### Pore spacing set by spinodal separation of a porogen

**Student:** A porogen-loaded film starts out uniform. Why should its pores have any particular spacing?

**Lecturer:** Because a uniform mixture inside the spinodal amplifies some composition waves faster than others. Let $c(\mathbf r,t)$ be the local volume fraction of porogen, with mean $c_0$. My premises are these.

1. The bake is isothermal, and the free energy is
$$F=\int\left[g(c)+\kappa|\nabla c|^2\right]dV,\qquad \kappa>0,$$
with $\kappa$ constant and no factor $\tfrac12$ before it. Elastic energy is left out of the model.
2. The mixture is unstable: $g''(c_0)<0$. I write $a=|g''(c_0)|$, and $a$ stays constant during the bake.
3. Porogen is conserved while the pattern forms. Its volume flux is $\mathbf J=-M\nabla\mu$, where $\mu=\delta F/\delta c$ and the mobility $M>0$ is uniform in space.
4. The region considered is a periodic cell, large enough for its allowed wavevectors to be treated as continuous.
5. The initial fluctuations are small and have equal amplitude in all unstable modes. The phases of the modes are independent and uniformly distributed. No noise is added later.
6. Porogen removal leaves pores where the porogen was concentrated, without shrinkage. "Initial pore spacing" means the wavelength of the largest Fourier amplitude.

**Student:** Then $\mu$ is just $g'(c)$, surely.

**Lecturer:** The gradient term contributes too. Vary $c$ by $\delta c$:
$$\delta F=\int\left[g'(c)\,\delta c+2\kappa\nabla c\cdot\nabla\delta c\right]dV.$$
Integrate the second term by parts. The boundary terms cancel in a periodic cell, so
$$\delta F=\int\left[g'(c)-2\kappa\nabla^2c\right]\delta c\,dV,\qquad \mu=g'(c)-2\kappa\nabla^2c.$$
The 2 comes from differentiating a square. Conservation, $\partial c/\partial t=-\nabla\cdot\mathbf J$, then gives
$$\frac{\partial c}{\partial t}=M\nabla^2\left[g'(c)-2\kappa\nabla^2c\right].$$

**Student:** That is nonlinear. You can't solve it one wave at a time.

**Lecturer:** At first order in the deviation I can. Put $c=c_0+u$ and expand $g'(c_0+u)=g'(c_0)-au+O(u^2)$. The constant drops out under $\nabla^2$, leaving
$$\frac{\partial u}{\partial t}=M\left[-a\nabla^2u-2\kappa\nabla^4u\right].$$
For $u=A(t)\cos(\mathbf q\cdot\mathbf r)$, each $\nabla^2$ gives a factor $-q^2$. Therefore
$$\frac{dA}{dt}=R(q)A,\qquad R(q)=Mq^2\left(a-2\kappa q^2\right).$$
Waves with $0<q<\sqrt{\frac{a}{2\kappa}}$ grow.

**Student:** I object. Gradients cost energy, so the longest wave should win.

**Lecturer:** The longest wave has the smallest gradient cost, but its porogen has to travel farthest. That is the prefactor $q^2$: as $q\to0$, the growth rate vanishes. At large $q$ the gradient cost makes the rate negative. The maximum lies between, and completing the square locates it:
$$R(q)=\frac{Ma^2}{8\kappa}-2\kappa M\left(q^2-\frac{a}{4\kappa}\right)^2.$$
Expanding the square recovers $Maq^2-2\kappa Mq^4$, since the two constants cancel. The subtracted term is never negative, and it vanishes at
$$q_m=\frac12\sqrt{\frac{a}{\kappa}}.$$
Hence, with $\lambda=2\pi/q$,
$$\boxed{\lambda_m=4\pi\sqrt{\frac{\kappa}{|g''(c_0)|}},\qquad R_m=\frac{M\,g''(c_0)^2}{8\kappa}}$$

**Student:** Is $R_m$ the growth rate of the scattered intensity?

**Lecturer:** It is the rate for the amplitude $A$. A quantity proportional to $A^2$ grows at $2R_m$.

**Student:** But the film cures while this happens. The matrix stiffens and $M$ falls, so your constant-rate solution is useless.

**Lecturer:** Let $M$ depend on time, with $a$ and $\kappa$ still constant. The mode equation integrates to
$$A(q,t)=A_0\exp\left[q^2(a-2\kappa q^2)\int_0^tM(t')\,dt'\right].$$
The time integral is the same for every mode, so curing changes the amount of growth but leaves $q_m$ in place. Relative to the fastest mode,
$$\frac{A(q,t)}{A(q_m,t)}=\exp\left[-2\kappa(q^2-q_m^2)^2\int_0^tM(t')\,dt'\right].$$
The peak sharpens without moving. Coarsening, meaning a shift of the peak to smaller $q$, therefore cannot occur in the linear stage.

**Student:** If the peak doesn't move, why worry about arresting it?

**Lecturer:** Because $\lambda_m$ was selected by kinetics and does not minimise the free energy. Average the quadratic free energy over one period of the cosine, using $\langle\cos^2\rangle=\langle\sin^2\rangle=\tfrac12$:
$$\Delta f=-\frac{A^2}{4}\left(a-2\kappa q^2\right).$$
At fixed $A$, a smaller $q$ gives a lower $\Delta f$. Stretching the pattern thus lowers its energy, and no energy minimum holds the spacing at $\lambda_m$. What holds it is $M\to0$, which makes $\partial c/\partial t=0$. If that happens within the linear stage, the pattern is frozen before coarsening.

**Student:** "Within the linear stage" is vague. Give me a criterion.

**Lecturer:** For that I need a specific $g$. Take a symmetric quartic,
$$g=g(c_0)+g'(c_0)u-\frac a2u^2+\frac{a}{4u_b^2}u^4.$$
The term linear in $u$ integrates to zero by conservation, and the remaining local part has minima at $u=\pm u_b$. The chemical potential gains $au^3/u_b^2$, which couples the modes. Write
$$u=\sum_jA_j\cos\theta_j,\qquad \theta_j=\mathbf q_j\cdot\mathbf r+\varphi_j,\qquad \sigma^2=\langle u^2\rangle=\frac12\sum_jA_j^2,$$
where the brackets average over the independent phases $\varphi_j$. To follow one mode of amplitude $A$ and phase angle $\theta$, split it off: $u=A\cos\theta+v$, with $\langle v\rangle=0$ and $\langle v^2\rangle=\sigma^2-A^2/2$. The component of $u^3$ along this mode is on average
$$2\langle u^3\cos\theta\rangle=2\langle\cos^4\theta\rangle A^3+6\langle\cos^2\theta\rangle\langle v^2\rangle A=3\left(\sigma^2-\frac{A^2}{4}\right)A.$$
The phase-averaged growth is therefore
$$\frac{dA}{dt}=Mq^2\left[a-2\kappa q^2-\frac{3a}{u_b^2}\left(\sigma^2-\frac{A^2}{4}\right)\right]A.$$
At $q=q_m$ we have $a-2\kappa q_m^2=a/2$, which gives
$$\frac{dA}{dt}=R_mA\left[1-\frac{6}{u_b^2}\left(\sigma^2-\frac{A^2}{4}\right)\right].$$
The fractional reduction is at most $6(\sigma/u_b)^2$, however many modes share the variance. I call the stage linear while this bound is below a chosen tolerance $\delta$. The limit on the rms fluctuation $\sigma$ is then $\sigma_{\lim}=u_b\sqrt{\delta/6}$.

**Student:** And how fast must the cure be?

**Lecturer:** Model the cure by $M(t)=M_0e^{-t/\tau}$. Then $\int_0^\infty M\,dt=M_0\tau$, and in the linear solution the fastest mode ends at
$$A_\infty=A_0e^{R_m\tau},\qquad R_m=\frac{M_0a^2}{8\kappa},$$
where $R_m$ is now the initial rate. No other mode grows by a larger factor, so an initial rms fluctuation $\sigma_0$ ends at
$$\sigma_\infty\le\sigma_0e^{R_m\tau}.$$
Requiring the right-hand side to stay below $\sigma_{\lim}$ gives the sufficient condition
$$\tau<\tau_{\max}=\frac{1}{R_m}\ln\frac{\sigma_{\lim}}{\sigma_0},\qquad \sigma_0<\sigma_{\lim}.$$

**Student:** Now put in numbers for polymethacrylate porogen in methylsilsesquioxane on a hotplate.

**Lecturer:** I'll use a model blend of that kind. All its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Gradient coefficient $\kappa$ | 2 × 10⁻¹² J/m |
| Curvature magnitude $a$ | 5 × 10⁶ J/m³ |
| Initial mobility $M_0$ | 6 × 10⁻²⁶ m⁵/(J s) |
| Cure time constant $\tau$ | 25 s |
| Initial rms fluctuation $\sigma_0$, all modes together | 0.003 |
| Offset of the minima $u_b$ | 0.3 |

The spacing and the initial amplitude growth rate are
$$\lambda_m=4\pi\sqrt{\frac{\kappa}{a}},\qquad R_m=\frac{M_0a^2}{8\kappa},$$
which evaluate to 7.95 nm and 0.0938 s⁻¹.

The peak stays at $\lambda_m$ for all three cure time constants $\tau$, while a slower cure makes it higher. The curves give the final amplitude ratio $A_\infty/A_0$ of each mode in the linear solution against its wavelength $\lambda=2\pi/q$, with $\kappa$, $a$ and $M_0$ held at the values in the table.

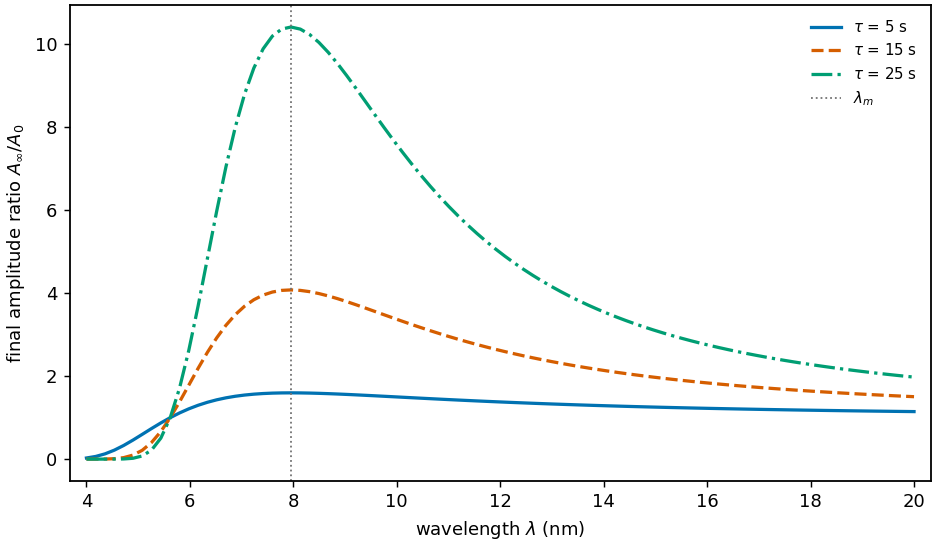

**Student:** Does the cure catch the pattern in time?

**Lecturer:** Choose a tolerance $\delta$ of 10 percent. The linear solution multiplies the fastest mode's amplitude by 10.4, so the rms fluctuation of all modes together ends at no more than 0.0313. The bound on the growth-rate reduction there is 6.51 percent, below the tolerance. Equivalently, $\tau_{\max}$ is 27.3 s, and the assumed 25 s is shorter. By this criterion, the model film freezes in its linear stage and keeps an initial pore spacing of 7.95 nm.